Factor-of-two limit on the thermal self-balancing of parallel resistive devices

STUDENT: Two gallium nitride transistors sit in parallel in a converter. The one with the lower resistance takes more current, gets hotter, and its resistance rises. Why doesn't that push the current back until the two shares are equal?

LECTURER: Suppose the shares were equal. The transistors have the same voltage across them, so they would dissipate equal power and, with equal cooling, reach equal temperature. Equal temperature leaves the original difference in resistance in place, and with it unequal currents. That contradicts the supposition. The correction needs a temperature difference, and the temperature difference needs a current difference.

STUDENT: So some imbalance survives. How much?

LECTURER: At least half of it, under premises that I'll list.

1. Both transistors are held on and carry steady current. Each is a resistor, and all its heat is the conduction loss.
2. The resistances are R₁ = R₀₁(1 + αu₁) and R₂ = R₀₂(1 + αu₂). Here u₁ and u₂ are the temperature rises above a common coolant temperature, R₀₁ and R₀₂ are the resistances at that coolant temperature, and α > 0 is the same for both.
3. Each transistor has its own heat path to the coolant, with the same thermal resistance Θ. No heat passes between them. In steady state u₁ = ΘP₁ and u₂ = ΘP₂, where P is dissipated power.
4. The leads have no resistance, so both transistors have the same voltage V.
5. The converter fixes the total current I₁ + I₂ = 2I₀.

For the mismatch I use differences divided by means. With R₀ = (R₀₁ + R₀₂)/2,

δ = (R₀₁ − R₀₂)/R₀,  m = (I₁ − I₂)/I₀.

A positive δ means that transistor 1 has the larger cold resistance. A negative m means that it carries the smaller current.

STUDENT: What is m without heating?

LECTURER: Set α = 0. Then I₁ = V/R₀₁ and I₂ = V/R₀₂, so

(I₁ − I₂)/[(I₁ + I₂)/2] = 2(R₀₂ − R₀₁)/(R₀₁ + R₀₂) = −δ.

That is the cold imbalance, against which we measure the effect of heating.

The operating point

STUDENT: Before you perturb anything, how do I know that there is a steady state, and just one?

LECTURER: Take one transistor with cold resistance r at voltage V. Its current is I = V/[r(1 + αu)] and its power is VI, so u = ΘVI. Substituting the current gives

αu(1 + αu) = αΘV²/r.

The right side is positive. The left side grows from zero without bound as u grows from zero, so there is one positive solution:

1 + αu = [1 + √(1 + 4αΘV²/r)]/2.

The current is therefore

I = (V/r) · 2/[1 + √(1 + 4αΘV²/r)].

Now define w = V√(αΘ/r). Multiplying the current by √(αΘr) gives

I√(αΘr) = 2w/[1 + √(1 + 4w²)] = 2/[1/w + √(1/w² + 4)].

As w grows, 1/w falls, so the denominator falls and the current rises. The denominator tends to 2, so the current approaches, but doesn't reach,

I_max = 1/√(αΘr).

STUDENT: A resistor with a maximum current?

LECTURER: In this model, yes. At large voltage the resistance grows in proportion to the voltage, because αu then grows in proportion to V. For the pair, the total current rises continuously with V from zero toward the sum of the two maxima. Any total below that sum fixes one voltage, and that voltage fixes both temperatures.

STUDENT: And what does the matched pair do?

LECTURER: With R₀₁ = R₀₂ = R₀, the common voltage gives both transistors the same rise u and the same current I₀. Their heat balance is

u = ΘI₀²R₀(1 + αu).

Write x = αu and g = αΘR₀I₀². Multiplying the balance by α gives x = g(1 + x), hence

g = x/(1 + x),  x = g/(1 − g).

A steady state at fixed current requires g < 1, which is the statement I₀ < I_max for r = R₀.

STUDENT: Could a mismatch destroy that steady state?

LECTURER: No. The sum of the two maxima is (αΘ)^(−1/2)(R₀₁^(−1/2) + R₀₂^(−1/2)). The function r^(−1/2) is convex, so this sum is at least 2/√(αΘR₀), which exceeds 2I₀ when g < 1. The mismatched pair has one steady state too. The current of each transistor is a smooth function of V and of its cold resistance, and it has a positive slope in V. By the implicit function theorem, V and both currents vary smoothly with δ, so a first-order expansion about the matched pair is justified.

The small mismatch

STUDENT: Then expand. I expect a mess, because V moves as well.

LECTURER: V drops out of ratios. Two relations suffice. The first is Ohm's law for each transistor, divided one by the other:

I₁/I₂ = (R₀₂/R₀₁) · (1 + αu₂)/(1 + αu₁).  (A)

The second is the heat balance, u₁ = ΘVI₁ and u₂ = ΘVI₂, divided in the same way:

u₁/u₂ = I₁/I₂.  (B)

Relation (B) says that the temperature rises stand in the same ratio as the currents.

STUDENT: I'd have said the square of the currents. The loss is I²R.

LECTURER: It is, but the two R values differ. Since IR = V is common, I²R = VI. If you keep I²R, you must also carry the ratio of the hot resistances, which is I₂/I₁, and one power of the current ratio cancels.

Now take logarithms of (A) and keep first order in δ. The left side becomes m. The logarithm of R₀₂/R₀₁ becomes −δ. For the last factor,

ln[(1 + αu₂)/(1 + αu₁)] = −α(u₁ − u₂)/(1 + αu).

Relation (B) gives, to the same order, (u₁ − u₂)/u = m. Therefore

m = −δ − [αu/(1 + αu)]m = −δ − gm.

STUDENT: So g is a loop gain: a current difference m returns as a correction −gm.

LECTURER: Yes. Collecting the terms in m gives

m = −δ/(1 + g).

Insert g = x/(1 + x):

1 + g = (1 + 2x)/(1 + x),

and so

m = −δ(1 + αu)/(1 + 2αu).  (C)

This is the current mismatch to first order in δ, with u the temperature rise of the matched pair at the same total current.

STUDENT: First order, but what comes next? A δ² term?

LECTURER: Exchange the labels of the transistors. That changes δ to −δ and m to −m, while R₀ and I₀ stay as they were. So m is an odd function of δ, and its expansion has no δ² term. The next term is of order δ³.

Why at most one half is removed

STUDENT: Now the limit. Give me a larger α, or worse cooling, and I'll get a stronger correction.

LECTURER: Stronger, but bounded. Subtract one half from the factor in (C):

(1 + x)/(1 + 2x) − 1/2 = 1/[2(1 + 2x)].

The right side is positive for every finite x ≥ 0. It falls as x rises and tends to zero as x → ∞. The surviving fraction of the imbalance starts at 1 for no heating, decreases steadily, and approaches 1/2 without reaching it.

STUDENT: That's algebra. What stops the loop from being stronger?

LECTURER: The constant 1 in 1 + αu. A relative change in temperature rise, du/u, produces the relative change in resistance

dR/R = [αu/(1 + αu)] du/u = g du/u.

The part R₀ doesn't respond to temperature, so the relative response of the whole resistance is smaller than that of the rise. By (B), the relative difference in rise equals the relative difference in current. Hence the loop gain is below 1, and the divisor 1 + g is below 2.

STUDENT: But if g is close to 1, the first correction is −gm with m = −δ. That nearly cancels the imbalance.

LECTURER: Follow the substitution further. Put −δ into the right side of m = −δ − gm, then put the result back in, and repeat:

m = −δ(1 − g + g² − g³ + …).

The first correction does remove the fraction g. But it was computed with the temperature difference of the uncorrected currents. The smaller current difference supports a smaller temperature difference, and the next term gives back g². For 0 ≤ g < 1 the series converges to −δ/(1 + g). The rounds are steps of algebra, and the steady state is their sum.

STUDENT: What does it cost me to get near one half?

LECTURER: Temperature and power. The removed fraction is

p = 1 − (1 + x)/(1 + 2x) = x/(1 + 2x),

which can be solved for the heating it requires:

x = p/(1 − 2p).

As p approaches 1/2, x grows without bound. At fixed I₀ the conduction loss is I₀²R₀(1 + x), so it exceeds the loss at the cold resistance by the factor 1 + x = 1/(1 − g). The condition that brings the balancing to its limit, g → 1, is the condition under which the steady state at fixed current is lost.

How much of a small imbalance survives, and how much is removed, as the heating grows? The plot shows both fractions against x = αu for separate heat paths; no other parameter enters. The curves approach one half from opposite sides, quickly at first and then ever more slowly, and they never meet.

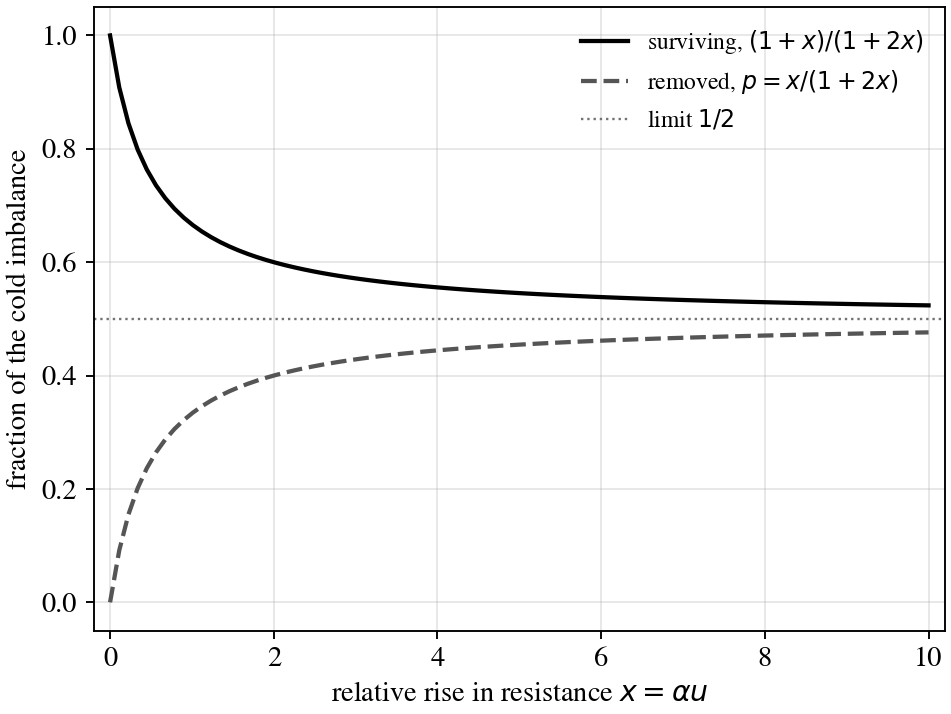

A mismatch that is not small

STUDENT: Your bound rests on small δ. With a large mismatch, could heating do better than half?

LECTURER: Relations (A) and (B) hold for any mismatch, so use them without expansion. Let transistor 1 have the larger cold resistance, and write

ρ = R₀₁/R₀₂ > 1,  j = I₂/I₁.

Relation (A) becomes

ρ = j(1 + αu₂)/(1 + αu₁),

and (B) gives u₂ = ju₁. If j were 1 or less, then u₂ ≤ u₁ and the right side would be at most 1, which contradicts ρ > 1. So j > 1: heating can't reverse the order of the currents.

With j > 1,

1 < (1 + αju₁)/(1 + αu₁) < j,

where the second inequality holds because j(1 + αu₁) − (1 + αju₁) = j − 1 > 0. Multiplying by j gives j < ρ < j², or

√ρ < I₂/I₁ < ρ.  (D)

STUDENT: The square root is where the half comes from?

LECTURER: Yes. Taking logarithms of (D),

½ ln ρ < ln(I₂/I₁) < ln ρ.

For any finite mismatch, heating removes less than half of the logarithmic imbalance. The lower end has a direct meaning: the maximum currents 1/√(αΘR₀₁) and 1/√(αΘR₀₂) stand in the ratio √ρ.

Two objections to the premises

STUDENT: My transistors share a heat sink. Each one warms the other, so premise 3 fails.

LECTURER: Then replace it. Let u₁ = ΘP₁ + Θ_cP₂ and u₂ = ΘP₂ + Θ_cP₁, with 0 ≤ Θ_c < Θ. For the matched pair u = (Θ + Θ_c)P. For the difference, u₁ − u₂ = (Θ − Θ_c)(P₁ − P₂). Since P = VI still holds, to first order

(u₁ − u₂)/u = κm,  κ = (Θ − Θ_c)/(Θ + Θ_c).

Relation (A) is unchanged, so m = −δ − [x/(1 + x)]κm, and

m = −δ/[1 + κx/(1 + x)].

Because κ ≤ 1, coupling at the same rise u weakens the balancing. Heat that arrives equally at both transistors raises both resistances and corrects nothing. The surviving fraction stays above one half.

STUDENT: And if the resistance curves upward with temperature, instead of following a straight line?

LECTURER: Return to separate heat paths and let R = R₀f(u), with the same increasing function f for both. The step from (A) then contains the logarithmic slope

e = (u/f) df/du

in place of g, and m = −δ/(1 + e). For f = 1 + αu + βu² with β > 0,

e − 1 = (βu² − 1)/(1 + αu + βu²).

Once βu² exceeds 1, e exceeds 1.

STUDENT: Then heating would remove more than half of a small imbalance.

LECTURER: It would, if the pair could stay in such a state. At the fixed total current of premise 5, each transistor of the matched pair is heated by I₀²R₀f(u) and loses the heat u/Θ. In steady state the two are equal, so I₀²R₀ = u/(Θf). Now let both temperatures rise by a further small du. The heating grows by I₀²R₀(df/du)du = e du/Θ, and the heat loss grows by du/Θ. If e > 1, the heating grows more than the loss, and the temperatures run away from the steady state. A stable state therefore has e ≤ 1, and in it heating removes at most half of a small imbalance, for the curved law too.

The converter

STUDENT: Then give me numbers for my pair.

LECTURER: We return to premises 1 to 5 and treat a model pair of gallium nitride transistors. The converter sends 24 A through the pair, and the cold resistances differ by δ = 8 percent, transistor 1 having the larger one. The remaining parameters are assumed: a mean cold resistance R₀ = 25 mΩ, a coefficient α = 0.01 per kelvin, and a thermal resistance Θ = 10 K/W for each transistor.

The mean current is I₀ = 12 A. The loop gain is

g = αΘR₀I₀² = 0.360.

It is below 1, so the steady state exists. Then

x = g/(1 − g) = 0.562,  u = x/α = 56.2 K.

The surviving fraction is (1 + x)/(1 + 2x) = 0.735, and (C) gives

m = −5.88 percent.

STUDENT: In amperes?

LECTURER: Since I₁ = I₀(1 + m/2) and I₂ = I₀(1 − m/2):

Without heating: I₁ = 11.52 A, I₂ = 12.48 A.
With heating: I₁ = 11.65 A, I₂ = 12.35 A.

Transistor 2 runs hotter than transistor 1 by u|m| = 3.31 K. That temperature difference sustains the correction.

STUDENT: Does the first-order formula hold up at this mismatch?

LECTURER: Solve for the common voltage at which the two full current formulas add up to 2I₀. The result is m = −5.886 percent, against −5.882 percent from (C). The current ratio I₂/I₁ is 1.0606, which lies between √ρ = 1.0408 and ρ = 1.0833, as (D) requires.

STUDENT: Suppose I want heating to remove 40 percent of the imbalance.

LECTURER: Then x = p/(1 − 2p) = 2, and the model pair must run at a rise of 200 K, with 3 times the conduction loss that the same current would cause at the cold resistance. To remove half, no finite rise suffices.